# Image growth of a warming reticle

I follow the heat from exposure light to an edge shift on the wafer, for a reticle in a KrF scanner. Conventions: $\theta$ is the temperature rise of the reticle above the surrounding gas, and the reticle starts at gas temperature. Fluxes are per unit reticle area. The coefficient $h$ describes linear heat loss from each of the two faces, and the gas stays at fixed temperature. The pattern density and the time-averaged illumination are uniform over the whole plate and the side edges lose no heat, so no heat flows sideways. The projection lens has signed magnification $M$ and does not change during the run.

## Problem 1. How much flux does the reticle absorb?

The wafer receives dose $D$ in a large clear area. A wafer carries $N$ fields and takes a cycle time $t_w$, exchange included. Light enters through the glass and meets opaque chrome on the exit face, with area coverage $f$. One pass through the glass absorbs a fraction $A_g$. The chrome absorbs a fraction $A_c$ of what reaches it and reflects the rest. The glass faces reflect nothing. Of the light leaving a clear reticle area, a fraction $T$ reaches the conjugate wafer area. Find the mean absorbed flux $q$.

**Solution.** Let $F$ be the fluence incident on the reticle in one field exposure. In a clear area, $F(1-A_g)$ leaves the plate. The lens passes a fraction $T$ and concentrates it into an area smaller by $M^2$, so

$$D=\frac{F(1-A_g)T}{M^2},\qquad F=\frac{M^2D}{T(1-A_g)} .$$

The first pass deposits $A_gF$ in the glass. Of the remaining light, a fraction $f$ meets chrome. There $A_c$ is absorbed, and the reflected part $1-A_c$ loses a further fraction $A_g$ on its way out. The absorbed fraction is therefore

$$a=A_g+(1-A_g)f\left[A_c+(1-A_c)A_g\right].$$

As a check I add the light that escapes: $(1-A_g)(1-f)$ downwards and $(1-A_g)^2f(1-A_c)$ upwards. The three parts sum to 1.

Each reticle point is exposed $N$ times per cycle, so $q=NaF/t_w$, or

$$q=\frac{N}{t_w}\frac{M^2D}{T}\left[\frac{A_g}{1-A_g}+f(1-A_c)A_g+fA_c\right].$$

The last term is heat in the chrome, and the first two are heat in the glass. I call the chrome share $\chi$:

$$\chi=\frac{fA_c}{A_g/(1-A_g)+f(1-A_c)A_g+fA_c}.$$

At low coverage the glass term sets a floor that does not vanish with $f$. Chrome and glass contribute equally at

$$f^*=\frac{A_g}{(1-A_g)\left[A_c-(1-A_c)A_g\right]},$$

provided that the bracket is positive.

## Problem 2. How does the temperature rise?

The plate has thickness $d$, density $\rho$ and specific heat $c$. Take its temperature as uniform through the thickness and let the constant flux $q$ begin at $t=0$. Find $\theta(t)$.

**Solution.** A unit area stores $\rho c d\,\theta$ and loses $h\theta$ through each face. Energy conservation gives

$$\rho c d\,\frac{d\theta}{dt}=q-2h\theta .$$

At the plateau the left side is zero, so $\theta_s=q/(2h)$. The difference $\theta_s-\theta$ obeys a homogeneous equation and decays exponentially from its initial value $\theta_s$. Hence

$$\theta(t)=\frac{q}{2h}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{\rho c d}{2h}.$$

Two consequences follow. The initial slope is $\theta_s/\tau=q/(\rho c d)$, in which $h$ cancels: the first warming depends on heat capacity and not on cooling. Doubling $h$ halves both the plateau and the time constant.

## Problem 3. May I use the mean flux?

The light is off while wafers are exchanged. Model a cycle as an exposure span $t_{on}$ with constant flux $qt_w/t_{on}$, followed by darkness until $t_w$. Bound the error made by replacing this flux with its mean $q$.

**Solution.** I measure temperature in units of the plateau, $u=\theta/\theta_s$. With the light on, $u$ relaxes towards $t_w/t_{on}$; with it off, towards zero. In the periodic regime, the minimum $u_-$ and maximum $u_+$ satisfy

$$u_+=\frac{t_w}{t_{on}}\left(1-e^{-t_{on}/\tau}\right)+u_-e^{-t_{on}/\tau},\qquad u_-=u_+e^{-(t_w-t_{on})/\tau}.$$

Elimination gives

$$u_+=\frac{t_w}{t_{on}}\,\frac{1-e^{-t_{on}/\tau}}{1-e^{-t_w/\tau}},\qquad r=u_+-u_-=u_+\left[1-e^{-(t_w-t_{on})/\tau}\right].$$

Over one period the stored heat returns to its starting value. The mean loss therefore equals the mean absorbed flux, the mean of $u$ is 1, and $u_-\le1\le u_+$.

Now the start from a cold plate. The actual solution and the periodic one obey the same linear equation, so their difference decays as $e^{-t/\tau}$. With the light switched on at $t=0$,

$$u(t)=u_{per}(t)-u_-e^{-t/\tau}.$$

Subtracting the mean-flux answer $1-e^{-t/\tau}$ leaves the error

$$v(t)=\left[u_{per}(t)-1\right]+(1-u_-)e^{-t/\tau}.$$

The first term lies between $u_--1$ and $u_+-1$, and the second lies between 0 and $1-u_-$. Thus $|v|\le r$ throughout the run. The mean flux is good to within the fraction $r$ of the plateau.

## Problem 4. How far does the image edge move?

The plate expands freely about a fixed centre, with linear expansion coefficient $\alpha$. The wafer half-field is $w$. Find the outward shift $\Delta(t)$ of the image edge.

**Solution.** A uniformly warmed free plate strains by $\alpha\theta$ in every in-plane direction. The pattern edge lies at distance $w/|M|$ from the centre on the reticle, so it moves outwards by $\alpha\theta w/|M|$. The lens multiplies this displacement by $M$. The sign of $M$ inverts the edge position and its displacement together, so outward motion remains outward. The magnitude is

$$\Delta=|M|\,\alpha\theta\,\frac{w}{|M|}=\alpha\theta w .$$

With the result of Problem 2,

$$\boxed{\Delta(t)=\frac{\alpha q w}{2h}\left(1-e^{-t/\tau}\right)},\qquad \tau=\frac{\rho c d}{2h}.$$

The reduction ratio cancels when the half-field is measured on the wafer. It still enters through $q$, which is proportional to $M^2$ at fixed wafer dose.

## Problem 5. What does the uniform temperature leave out?

Chrome heats one face, while glass absorption heats the volume. Let the glass have thermal conductivity $k$ and take its absorbed power as uniform in depth. Find the correction to the plateau strain at the pattern and to the slowest time constant. Use a thin, free, elastically uniform plate, small bending slopes, and a lens that is telecentric on the reticle side, so that displacement along the axis does not shift the image.

**Solution.** I put the chrome at $z=0$ and define $\mathrm{Bi}=hd/k$.

*Chrome heat.* With the whole flux $q$ at the chrome face, the steady profile is linear. The two face balances are

$$h\theta_0+\frac{k}{d}(\theta_0-\theta_d)=q,\qquad h\theta_d=\frac{k}{d}(\theta_0-\theta_d),$$

with the solution

$$\theta_0=\frac{q}{2h}\,\frac{2+2\mathrm{Bi}}{2+\mathrm{Bi}},\qquad \theta_d=\frac{q}{2h}\,\frac{2}{2+\mathrm{Bi}} .$$

Their mean is again $q/(2h)$. A free plate follows a linear temperature profile without stress by bending, so the strain at the pattern is $\alpha\theta_0$.

*Glass heat.* With the whole flux spread through the glass, $k\theta''=-q/d$, and each face releases $q/2$. This gives

$$\theta(z)=\frac{q}{2h}\left[1+\mathrm{Bi}\,\frac{z}{d}\left(1-\frac{z}{d}\right)\right].$$

In a thin plate the strain is linear in depth, and zero net force and moment fix its two coefficients. The profile is symmetric about the midplane, so the bending part vanishes and the strain is $\alpha$ times the mean temperature, $\alpha(q/2h)(1+\mathrm{Bi}/6)$.

The equations are linear, so I weight the two cases with $\chi$ and $1-\chi$. The plateau shift is multiplied by

$$G=1+\chi\,\frac{\mathrm{Bi}}{2+\mathrm{Bi}}+(1-\chi)\frac{\mathrm{Bi}}{6}.$$

*Time constant.* Even modes have the form $\cos[\mu(2z/d-1)]$ and decay at the rate $4k\mu^2/(\rho cd^2)$. The face condition is $\mu\tan\mu=\mathrm{Bi}/2$. Odd modes require $\mu\cot\mu=-\mathrm{Bi}/2$, whose lowest root exceeds $\pi/2$. The slowest mode is the even one with root $\mu_1<\pi/2$, and its time constant is

$$\tau_1=\tau\,\frac{\mathrm{Bi}}{2\mu_1^2}.$$

For small $\mathrm{Bi}$, the expansion $\mu\tan\mu=\mu^2+\mu^4/3+\dots$ gives $\tau_1/\tau=1+\mathrm{Bi}/6+\dots$. Both corrections vanish as $\mathrm{Bi}\to0$, which is the uniform-temperature limit.

## Problem 6. A KrF reticle with low chrome coverage

Apply the chain to a fused-silica reticle, represented by a model plate with the following values. The entries marked "assumed" are round model parameters, so the results belong to this model.

| Quantity | Value | Status |
|---|---|---|
| Plate thickness $d$ | 6.35 mm | given |
| Wafer half-field $w$ | 13 mm | given |
| Magnification $\lvert M\rvert$ | 0.25 | given |
| Wafer dose $D$ | 30 mJ/cm² | given |
| Fields per wafer $N$ | 100 | given |
| Cycle time $t_w$ | 30 s | given |
| Exposure span $t_{on}$ | 25 s | given |
| Chrome coverage $f$ | 0.05 | given |
| Chrome absorptance $A_c$ | 0.6 | assumed |
| Glass absorptance $A_g$ | 0.002 | assumed |
| Lens transmission $T$ | 0.5 | assumed |
| Density $\rho$ | 2200 kg/m³ | assumed |
| Specific heat $c$ | 750 J/(kg K) | assumed |
| Expansion coefficient $\alpha$ | 5 × 10⁻⁷ K⁻¹ | assumed |
| Conductivity $k$ | 1.4 W/(m K) | assumed |
| Loss coefficient $h$, each face | 10 W/(m² K) | assumed |

Find the plateau, the growth over a continuous lot of 25 wafers, the wait until the edge is within 0.1 nm of its plateau, and the best fixed magnification offset for the lot.

**Solution.** *Heat load.* Problem 1 gives a mean absorbed flux of 4.01 W/m². The chrome share is $\chi=$ 0.936. The crossover coverage is $f^*=$ 0.00334, below the given coverage, so chrome remains the larger heat source even on this sparse mask. With all chrome removed, glass absorption alone would still give a plateau shift of 0.0814 nm.

*Temperature.* The plateau rise is

$$\theta_s=\frac{q}{2h}=0.200\ \mathrm{K},$$

and the time constant is $\tau=$ 524 s, or 17.5 wafer cycles.

*Image edge.* The plateau shift is

$$\Delta_\infty=\alpha\theta_sw=1.30\ \mathrm{nm}.$$

The growth at the end of successive cycles follows from $t=nt_w$:

| Wafers completed | Time (s) | Edge shift (nm) |
|---|---|---|
| 1 | 30 | 0.0725 |
| 5 | 150 | 0.324 |
| 25 | 750 | 0.991 |

The edge comes within a distance $\delta$ of the plateau when $\Delta_\infty e^{-t/\tau}=\delta$, hence

$$t_\delta=\tau\ln\frac{\Delta_\infty}{\delta}.$$

For $\delta=$ 0.1 nm this is 1340 s, or 44.8 cycles.

*Fixed offset.* During the lot the shift rises monotonically from zero to $\Delta_L$, its value in the last row. If I subtract a constant edge shift $b$, with $0\le b\le\Delta_L$, the largest residual is the greater of $b$ and $\Delta_L-b$. It is smallest at $b=\Delta_L/2$. The best fixed setting therefore shrinks the image by 0.495 nm at the edge, a relative magnification change of 38.1 parts per billion. The residual runs from $-\Delta_L/2$ at the first exposure to $+\Delta_L/2$ at the end of the lot.

*Check of the premises.* The on-off cycle changes the shift by at most $r\Delta_\infty=$ 0.0124 nm. The plate has $\mathrm{Bi}=$ 0.0454. Its depth profile raises the plateau shift by 2.12 %, or 0.0277 nm, and lengthens the slowest time constant by 0.757 %. Each of these two shift corrections is smaller than the tolerance $\delta$.

The plot below shows the edge shift $\Delta(t)$ at uniform plate temperature for the assumed loss coefficient $h=$ 10 W/(m² K), for half of it and for twice it, with the absorbed flux and all other values held fixed. The three curves leave the origin with the same slope and then separate, because $h$ sets the plateau and the time constant but not the first warming. At the end of the lot, marked at 750 s, only the curve with the largest $h$ is close to its plateau.

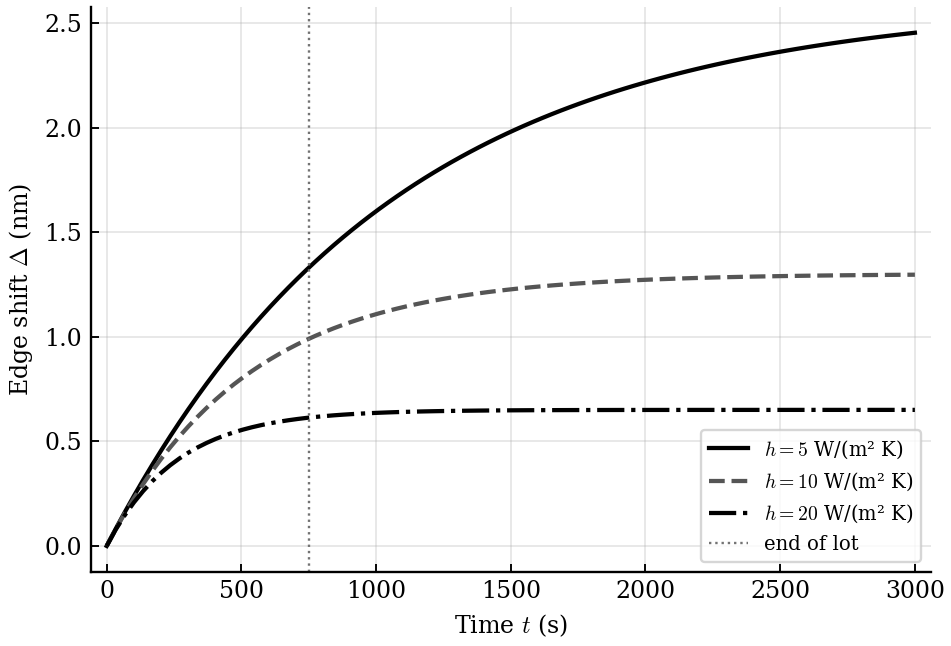

For this model reticle, the image edge grows towards 1.30 nm with a time constant of 524 s.